# Appendix: Elastic repulsion between distant coherent islands

## A.1 Premises and conventions

A substrate fills the half-space $z<0$ and carries two islands. Points of the plane $z=0$ are written $\mathbf r=(x,y)$, and $\nabla$ is the gradient in this plane. Latin indices run over $x,y,z$, Greek indices run over $x,y$, and repeated indices are summed. The islands fill the regions $0<z<h_1(\mathbf r)$ and $0<z<h_2(\mathbf r)$, so that the free surface is $z=h(\mathbf r)$ with $h=h_1+h_2$. Their volumes are $V_1=\int h_1\,d^2r$ and $V_2=\int h_2\,d^2r$.

The base of an island is the bounded region in which its height is positive. The separation $d$ is the in-plane distance between the centroids of the two islands. The radii $a_1$ and $a_2$ are those of the smallest circles about the centroids that contain the bases, and we take $d>a_1+a_2$. The derivation rests on five premises.

1. **Elasticity.** Islands and substrate are linear, isotropic elastic continua with the same Young's modulus $E>0$ and the same Poisson ratio $\nu$, where $-1<\nu<1/2$.
2. **Misfit and coherence.** The stress-free lattice parameters $a_{\rm isl}$ and $a_{\rm sub}$ define the misfit $e=(a_{\rm isl}-a_{\rm sub})/a_{\rm sub}$, with $|e|\ll1$. The interfaces are coherent: the displacement $u_i$, measured from the lattice of the unstrained substrate, is continuous across them.
3. **No external load.** The surface is free of traction, there are no body forces, and the displacement vanishes far from the islands.
4. **Flatness.** The height profiles have continuous slopes and bounded curvatures, and $|\nabla h|\ll1$. The energy is calculated to second order in the heights at fixed bases.
5. **Fixed shapes.** The islands keep their shapes, volumes and orientations when $d$ is changed. Surface and interface energies per unit area are independent of strain and position.

By premise 5 the surface and interface energies do not depend on $d$. The interaction energy $U(d)$ is therefore the elastic energy at separation $d$ minus its value at infinite separation.

Tensile stress is counted positive. The elastic strain is the total strain minus the stress-free strain of the island material,

$$
\epsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)-e\,\chi\,\delta_{ij},
\tag{A.1}
$$

where $\chi=1$ in the islands and $\chi=0$ in the substrate. Hooke's law and the elastic energy density are

$$
\sigma_{ij}=\lambda\,\epsilon_{ll}\,\delta_{ij}+2\mu\,\epsilon_{ij},
\qquad
w=\tfrac12\sigma_{ij}\epsilon_{ij},
\tag{A.2}
$$

with the Lamé constants $\mu=E/[2(1+\nu)]$ and $\lambda=2\mu\nu/(1-2\nu)$.

## A.2 The laterally clamped reference state

We first construct a state in which the substrate is unstrained and the islands are strained like a uniform film. In it the in-plane displacement vanishes everywhere, so (A.1) gives $\epsilon_{xx}=\epsilon_{yy}=-e$ in the islands. The vertical strain is chosen to make $\sigma_{zz}$ vanish:

$$
\lambda(\epsilon_{zz}-2e)+2\mu\,\epsilon_{zz}=0
\quad\Longrightarrow\quad
\epsilon_{zz}=\frac{2\nu e}{1-\nu}.
\tag{A.3}
$$

The total vertical strain is $\epsilon_{zz}+e=e(1+\nu)/(1-\nu)$. It derives from the displacement $u^{\rm ref}_z=ez(1+\nu)/(1-\nu)$ in the islands, with $u^{\rm ref}_i=0$ in the substrate. This field is continuous at $z=0$, so the reference state is coherent.

Inserting these strains in (A.2) gives the stress in the islands,

$$
\sigma^{\rm ref}_{\alpha\beta}=-\sigma_0\,\delta_{\alpha\beta},
\qquad
\sigma^{\rm ref}_{iz}=0,
\qquad
\sigma_0=\frac{Ee}{1-\nu}.
\tag{A.4}
$$

An island with $e>0$ is thus compressed in the plane. Each of the two in-plane directions contributes $\sigma_0e/2$ to the energy density, which is

$$
w_0=\sigma_0e=\frac{Ee^2}{1-\nu}.
\tag{A.5}
$$

The energy of the reference state, $w_0(V_1+V_2)$, does not depend on the positions of the islands.

The reference stress is uniform inside each island and zero in the substrate, and its traction on the plane $z=0$ vanishes on both sides. It therefore satisfies the equilibrium equations throughout the body. It does not satisfy the boundary condition on the inclined parts of the surface, where the normal has an in-plane component. The relaxation that restores this condition produces the interaction.

## A.3 The relaxation field and its energy

Write the displacement as $u_i=u_i^{\rm ref}+v_i$. Let $\epsilon^v_{ij}=\tfrac12(\partial_iv_j+\partial_jv_i)$ be the strain of the relaxation field, and let $\tau_{ij}$ be the stress that Hooke's law assigns to it. The total stress and the reference stress are both free of divergence, so $\partial_j\tau_{ij}=0$. Because the elastic constants are the same everywhere, this is one Navier equation for the whole body:

$$
(1-2\nu)\,\partial_j\partial_jv_i+\partial_i\partial_jv_j=0 .
\tag{A.6}
$$

The outward normal of the surface is parallel to $(-\nabla h,1)$. Setting the traction of the total stress $\sigma^{\rm ref}_{ij}+\tau_{ij}$ to zero and using (A.4), we obtain at $z=h(\mathbf r)$

$$
\tau_{\alpha z}-\tau_{\alpha\beta}\,\partial_\beta h=-\sigma_0\,\partial_\alpha h,
\qquad
\tau_{zz}-\tau_{z\beta}\,\partial_\beta h=0 .
\tag{A.7}
$$

The energy density is quadratic in the elastic strain. The total elastic energy therefore splits into the reference energy, a term $L$ linear in $v_i$ and a term $Q$ quadratic in $v_i$:

$$
W=w_0(V_1+V_2)+L+Q,
$$

$$
L=\int_{\rm islands}\sigma^{\rm ref}_{ij}\epsilon^v_{ij}\,d^3x
=-\sigma_0\int_{\rm islands}\partial_\alpha v_\alpha\,d^3x,
\qquad
Q=\frac12\int_{\rm body}\tau_{ij}\epsilon^v_{ij}\,d^3x .
\tag{A.8}
$$

The equilibrium field minimises $W$. If it is multiplied by a number $t$, the last two terms become $tL+t^2Q$, and this expression must be stationary at $t=1$. Hence $L+2Q=0$, and the relaxation changes the energy by

$$
W_{\rm rel}=L+Q=\frac L2
=-\frac{\sigma_0}{2}\int d^2r\int_0^{h(\mathbf r)}\partial_\alpha v_\alpha\,dz .
\tag{A.9}
$$

Since $W_{\rm rel}=-Q$, the relaxation lowers the energy.

We now use the flatness premise. Multiply both height profiles by a small factor $\eta$, with the bases fixed. The source term $-\sigma_0\partial_\alpha h$ in (A.7) is of first order in $\eta$, so $v_i$ and $\tau_{ij}$ begin at first order. The products of $\tau_{ij}$ with the slope are then of higher order, and so is the change made by evaluating $\tau_{ij}$ at $z=0$ in place of $z=h$. To first order, $v_i$ is the displacement of a half-space with a plane surface under the load

$$
\tau_{\alpha z}\big|_{z=0}=f_\alpha\equiv-\sigma_0\,\partial_\alpha h,
\qquad
\tau_{zz}\big|_{z=0}=0 .
\tag{A.10}
$$

The islands thus act as a tangential force $\mathbf f$ per unit area. For $e>0$ it points downhill, so a compressed island pushes the substrate outward. The net force of each island is zero, because the gradient of a height that vanishes outside a bounded base integrates to zero.

In (A.9) the integral over $z$ supplies one factor of $h$, and the integrand supplies a second. To second order the integrand can be taken at $z=0$. From here on $\mathbf v(\mathbf r)$ denotes the in-plane part of the relaxation displacement at $z=0$. Then

$$
W_{\rm rel}=-\frac{\sigma_0}{2}\int h\,\nabla\!\cdot\mathbf v\,d^2r
=\frac{\sigma_0}{2}\int\nabla h\cdot\mathbf v\,d^2r
=-\frac12\int\mathbf f\cdot\mathbf v\,d^2r .
\tag{A.11}
$$

The integration by parts leaves no boundary term, since $h$ vanishes outside the bases.

## A.4 Response of the half-space

To find $\mathbf v$, consider first a single wave of tangential force directed along its own wave vector: $f_x=f_0\cos kx$ and $f_y=0$, with $k>0$. The load does not depend on $y$ and is symmetric under $y\to-y$, so $v_y=0$. We seek a solution that decays into the substrate, in the form

$$
v_x=(A+Bkz)\exp(kz)\cos kx,
\qquad
v_z=(D+Bkz)\exp(kz)\sin kx,
\tag{A.12}
$$

with constants $A$, $B$ and $D$. Differentiation gives the dilatation and the Laplacians,

$$
\partial_jv_j=k(B+D-A)\exp(kz)\sin kx,
$$

$$
\partial_j\partial_jv_x=2Bk^2\exp(kz)\cos kx,
\qquad
\partial_j\partial_jv_z=2Bk^2\exp(kz)\sin kx .
$$

Both components of (A.6) then reduce to the same condition, $2(1-2\nu)B+B+D-A=0$. It fixes

$$
D=A-(3-4\nu)B,
\qquad
\partial_jv_j=-2(1-2\nu)Bk\exp(kz)\sin kx .
\tag{A.13}
$$

With these relations and $\lambda(1-2\nu)=2\mu\nu$, the tractions on the plane $z=0$ are

$$
\tau_{zz}=\lambda\,\partial_jv_j+2\mu\,\partial_zv_z
=2\mu k\,[A-2(1-\nu)B]\sin kx,
$$

$$
\tau_{xz}=\mu(\partial_zv_x+\partial_xv_z)
=2\mu k\,[A-(1-2\nu)B]\cos kx .
\tag{A.14}
$$

The condition $\tau_{zz}=0$ requires $A=2(1-\nu)B$. The bracket in the shear traction then equals $B$, and the condition $\tau_{xz}=f_x$ gives $B=f_0/(2\mu k)$. The amplitude of the in-plane surface displacement is therefore

$$
A=\frac{(1-\nu)f_0}{\mu k}=\frac{2(1-\nu^2)}{Ek}\,f_0 .
\tag{A.15}
$$

The half-space is invariant under rotations about the $z$ axis and under translations in the plane. Equation (A.15) consequently holds for a wave of any direction and phase, provided that the force is parallel to the wave vector.

We define Fourier transforms in the plane by

$$
\tilde h(\mathbf k)=\int h(\mathbf r)\exp(-i\mathbf k\cdot\mathbf r)\,d^2r,
\qquad
h(\mathbf r)=\int\frac{d^2k}{(2\pi)^2}\,\tilde h(\mathbf k)\exp(i\mathbf k\cdot\mathbf r).
$$

The load (A.10) has the transform $\tilde{\mathbf f}=-i\sigma_0\mathbf k\,\tilde h$. Every component is parallel to its wave vector, so (A.15) applies to all of them. With $\sigma_0(1-\nu^2)/E=(1+\nu)e$, superposition gives

$$
\tilde{\mathbf v}(\mathbf k)=\frac{2(1-\nu^2)}{Ek}\,\tilde{\mathbf f}(\mathbf k)
=-2(1+\nu)e\,\frac{i\mathbf k\,\tilde h(\mathbf k)}{k}.
\tag{A.16}
$$

To return to real space we need the inverse transform of $1/k$. The angular integration produces the Bessel function $J_0$, whose integral from zero to infinity is 1:

$$
\int\frac{d^2k}{(2\pi)^2}\,\frac{\exp(i\mathbf k\cdot\mathbf r)}{k}
=\frac1{2\pi}\int_0^\infty J_0(kr)\,dk=\frac1{2\pi r}.
$$

Since $i\mathbf k\tilde h$ is the transform of $\nabla h$, the convolution theorem turns (A.16) into

$$
\mathbf v(\mathbf r)=-\frac{(1+\nu)e}{\pi}\int\frac{\nabla' h(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r',
\tag{A.17}
$$

where $\nabla'$ acts on $\mathbf r'$.

## A.5 The interaction energy

Inserting (A.17) in (A.11) expresses the relaxation energy through the height profile. Inserting (A.16) and using Parseval's theorem gives the same energy as an integral over wave vectors:

$$
W_{\rm rel}=-\frac\Lambda2\iint\frac{\nabla h(\mathbf r)\cdot\nabla' h(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r\,d^2r'
=-\pi\Lambda\int\frac{d^2k}{(2\pi)^2}\,k\,|\tilde h(\mathbf k)|^2 .
\tag{A.18}
$$

The constant has the dimension of an energy per volume and is

$$
\Lambda=\frac{\sigma_0(1+\nu)e}{\pi}=\frac{E(1+\nu)e^2}{\pi(1-\nu)} .
\tag{A.19}
$$

By premise 1 it is positive for any nonzero misfit.

Now put $h=h_1+h_2$ in the first form of (A.18). The two terms that contain the same island twice are the relaxation energies of the isolated islands. They are unchanged when an island is translated. The two cross terms are equal to each other, which cancels the factor $1/2$, and they vanish at infinite separation. Their sum is therefore the interaction energy,

$$
U=-\Lambda\iint\frac{\nabla h_1(\mathbf r)\cdot\nabla' h_2(\mathbf r')}{R}\,d^2r\,d^2r',
\qquad
\mathbf R=\mathbf r'-\mathbf r .
\tag{A.20}
$$

Here $\mathbf r$ lies in the first base and $\mathbf r'$ in the second, so $R\ge d-a_1-a_2>0$ and the kernel is smooth. We integrate by parts once in $\mathbf r$ and once in $\mathbf r'$. The boundary terms vanish because the heights vanish on the rims, and the two changes of sign cancel. The derivatives now act on the kernel. For a function of $\mathbf R$ one has $\nabla=-\nabla'$, and the radial form of the two-dimensional Laplacian gives

$$
\nabla\cdot\nabla'\,\frac1R
=-\frac1R\frac{d}{dR}\left(R\,\frac{d}{dR}\frac1R\right)
=-\frac1{R^3}.
$$

Equation (A.20) becomes

$$
U=\Lambda\iint\frac{h_1(\mathbf r)\,h_2(\mathbf r')}{R^3}\,d^2r\,d^2r' .
\tag{A.21}
$$

Each pair of volume elements $h_1\,d^2r$ and $h_2\,d^2r'$ thus contributes a positive energy that falls as the inverse cube of their distance.

Let $\hat{\mathbf d}$ be the unit vector from the first centroid to the second. Moving the second island along $\hat{\mathbf d}$ changes $R$ at the rate $\hat{\mathbf d}\cdot\mathbf R/R$. The force conjugate to the separation is then

$$
F=-\frac{\partial U}{\partial d}
=3\Lambda\iint h_1(\mathbf r)\,h_2(\mathbf r')\,\frac{\hat{\mathbf d}\cdot\mathbf R}{R^5}\,d^2r\,d^2r' .
\tag{A.22}
$$

Since $\hat{\mathbf d}\cdot\mathbf R\ge d-a_1-a_2>0$, this force is positive. The islands repel, whatever their shapes within the premises and whichever sign their common misfit has.

## A.6 Distant islands

Let $\boldsymbol\rho_1$ and $\boldsymbol\rho_2$ be in-plane positions measured from the respective centroids. Then $\mathbf R=d\,\hat{\mathbf d}+\mathbf s$, with $\mathbf s=\boldsymbol\rho_2-\boldsymbol\rho_1$ and $s\le a_1+a_2$. Angular brackets denote an average with the normalised weight $h_1h_2/(V_1V_2)$, so that (A.21) reads

$$
U=\Lambda V_1V_2\,\langle R^{-3}\rangle .
\tag{A.23}
$$

The weight is nowhere negative, and $R$ lies between $d-a_1-a_2$ and $d+a_1+a_2$. It follows that

$$
\left(1+\frac{a_1+a_2}{d}\right)^{-3}
\le\frac{U\,d^3}{\Lambda V_1V_2}\le
\left(1-\frac{a_1+a_2}{d}\right)^{-3}.
\tag{A.24}
$$

Both bounds tend to 1 as $(a_1+a_2)/d\to0$. Under premises 1 to 5, and for $d\gg a_1+a_2$, the interaction energy therefore takes the asymptotic form

$$
\boxed{\;U\simeq U_0=\frac{E\,(1+\nu)\,e^2}{\pi\,(1-\nu)}\,\frac{V_1V_2}{d^3}\;}
\tag{A.25}
$$

and (A.22) gives the repulsive force $F\simeq F_0=3U_0/d$. In this limit the shapes enter through the volumes alone, and the energy is independent of the direction of the line that joins the islands.

The leading effect of the finite bases follows from expanding $R^{-3}=(d^2+2d\,\hat{\mathbf d}\cdot\mathbf s+s^2)^{-3/2}$ in powers of $s/d$:

$$
\frac{d^3}{R^3}=1-\frac{3\,\hat{\mathbf d}\cdot\mathbf s}{d}
+\frac{15(\hat{\mathbf d}\cdot\mathbf s)^2-3s^2}{2d^2}+O\!\left(\frac{s^3}{d^3}\right).
\tag{A.26}
$$

By the definition of the centroids $\langle\mathbf s\rangle=0$, so the linear term drops out of (A.23). The relative correction to (A.25) begins at second order in the ratio of base size to separation.

For islands with rotational symmetry the whole series can be written down. Let $\varphi$ be the angle between $\mathbf s$ and $\hat{\mathbf d}$, and put $\zeta=(s/d)\exp(i\varphi)$, so that $R^2=d^2(1+\zeta)(1+\zeta^*)$. Since $|\zeta|<1$, the binomial series

$$
(1+\zeta)^{-3/2}=\sum_{n=0}^\infty(-1)^nc_n\zeta^n,
\qquad
c_n=\frac{2n+1}{4^n}\binom{2n}{n},
$$

converges absolutely. We multiply it by its complex conjugate and average. The angle $\varphi$ is uniformly distributed, so the terms with unequal powers of $\zeta$ and $\zeta^*$ vanish, leaving

$$
\frac{U}{U_0}=\sum_{n=0}^\infty c_n^2\,\frac{\langle s^{2n}\rangle}{d^{2n}},
\qquad
\langle s^{2n}\rangle=\sum_{l=0}^n\binom nl^2\langle\rho_1^{2l}\rangle\langle\rho_2^{2n-2l}\rangle .
\tag{A.27}
$$

The second formula follows in the same way. Treat $\boldsymbol\rho_1$ and $\boldsymbol\rho_2$ as complex numbers, expand the $n$th power of their difference and its conjugate, and average over their two independent angles.

With $c_1=3/2$, the first correction to $U/U_0$ is $9(\langle\rho_1^2\rangle+\langle\rho_2^2\rangle)/(4d^2)$. Every term of (A.27) is positive, so $U_0$ is a lower bound on $U$ for such islands. The $n$th term of $U$ varies as $d^{-3-2n}$, and the series for $F/F_0$ is obtained by multiplying the $n$th term of (A.27) by $(2n+3)/3$.

## A.7 The strain that carries the interaction

The result can be restated in terms of the strain that one island produces at the site of the other. Place the centroid of the first island at the origin and apply (A.17) to $h_1$ alone. For a point outside its base, an integration by parts gives

$$
\mathbf v_1(\mathbf r)=\frac{(1+\nu)e}{\pi}\int h_1(\mathbf r')\,\frac{\mathbf r-\mathbf r'}{|\mathbf r-\mathbf r'|^3}\,d^2r'
\simeq\frac{(1+\nu)eV_1}{\pi}\,\frac{\mathbf r}{r^3},
\tag{A.28}
$$

where the last form holds for $r\gg a_1$. This displacement is radial and falls as $r^{-2}$. Its hoop strain $v_1/r$ is $(1+\nu)eV_1/(\pi r^3)$, and its radial strain $\partial v_1/\partial r$ is $-2$ times as large. Their sum is the relative change of surface area,

$$
\nabla\cdot\mathbf v_1=-\frac{(1+\nu)\,e\,V_1}{\pi r^3}.
\tag{A.29}
$$

An island with $e>0$ therefore reduces the area of the distant surface. A second island of the same misfit is already compressed, and on this contracted surface it is compressed further. According to the linear term in (A.8), its energy changes by $-\sigma_0V_2\,\nabla\cdot\mathbf v_1$, taken at $r=d$. With (A.29) this is $\Lambda V_1V_2/d^3$, in agreement with (A.25). For $e<0$ the stress and the strain both change sign, and their product is the same.

## A.8 Numerical illustration

We take a model of two equal InAs dots on InP(001), with their centres $d=$ 80 nm apart. The plane $z=0$ stands for the (001) surface. Both solids are represented by one isotropic medium with the assumed constants $E=$ 60 GPa and $\nu=$ 0.3, and the assumed misfit is $e=$ 0.03. Each dot has the assumed profile

$$
h(\rho)=h_0\left(1-\frac{\rho^2}{a^2}\right)^2\quad\text{for }\rho\le a,
\tag{A.30}
$$

with an assumed base radius $a=$ 20 nm and an assumed height $h_0=$ 2 nm. All the values below are those of this model, to second order in the heights.

The slope of (A.30) vanishes at the rim. Its magnitude is greatest at $\rho=a/\sqrt3$, where it equals $8h_0/(3\sqrt3\,a)=$ 0.154. Integration over the base gives the volume and the moments,

$$
V=\frac{\pi h_0a^2}{3},
\qquad
\langle\rho^{2l}\rangle=\frac{6\,a^{2l}}{(l+1)(l+2)(l+3)} .
\tag{A.31}
$$

Thus $\langle\rho^2\rangle=a^2/4$ and $\langle\rho^4\rangle=a^4/10$, which give $\langle s^2\rangle=a^2/2$ and $\langle s^4\rangle=9a^4/20$. The bases satisfy $2a<d$, so the series (A.27) converges. It begins

$$
\frac U{U_0}=1+\frac98\,\frac{a^2}{d^2}+\frac{405}{256}\,\frac{a^4}{d^4}+\dots
\tag{A.32}
$$

The table lists the results. The entries $U$ and $F$ are summed with the moments (A.31) up to $l=10$.

| Quantity | Equation | Value |
|---|---|---|
| Volume of one dot, $V$ | (A.31) | 838 nm³ |
| Misfit stress, $\sigma_0$ | (A.4) | 2.57 GPa |
| Reference energy of one dot, $w_0V$ | (A.5) | 403 eV |
| Coupling constant, $\Lambda$ | (A.19) | 0.199 eV/nm³ |
| Far-field displacement at $r=d$ | (A.28) | 0.00162 nm |
| Far-field change of area at $r=d$ | (A.29) | −2.03 × 10⁻⁵ |
| Asymptotic energy, $U_0$ | (A.25) | 0.273 eV |
| Energy with finite bases, $U$ | (A.27) | 0.294 eV |
| Asymptotic force, $F_0$ | $3U_0/d$ | 10.2 meV/nm |
| Force with finite bases, $F$ | (A.22), (A.27) | 11.6 meV/nm |

The finite bases raise the energy above $U_0$ by 7.7 %, of which the term in $a^2/d^2$ supplies 7.0 percentage points. The interaction energy is the fraction 7.3 × 10⁻⁴ of the reference energy of one dot. It nevertheless exceeds the thermal energy at a temperature $T=$ 750 K, which is $k_BT=$ 64.6 meV with $k_B$ the Boltzmann constant: the two model dots, 80 nm apart, repel with an energy of 0.294 eV, or 4.6 times $k_BT$.

The plot below shows $U$ and its asymptote $U_0$ against the separation on logarithmic axes, for the same two dots with $a=$ 20 nm and $h_0=$ 2 nm. The finite bases lift $U$ visibly above $U_0$ as the dots approach contact at $d=2a$, while at large separations the two curves merge into the $d^{-3}$ law. The repulsion exceeds the thermal energy at 750 K out to a separation of about 130 nm.

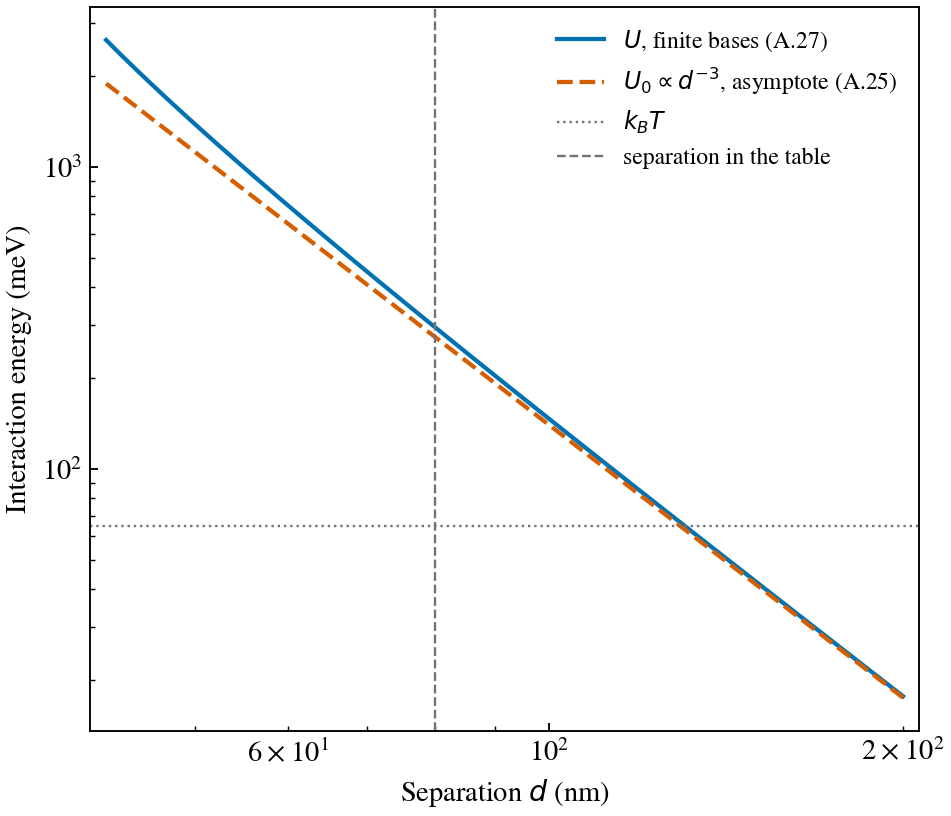

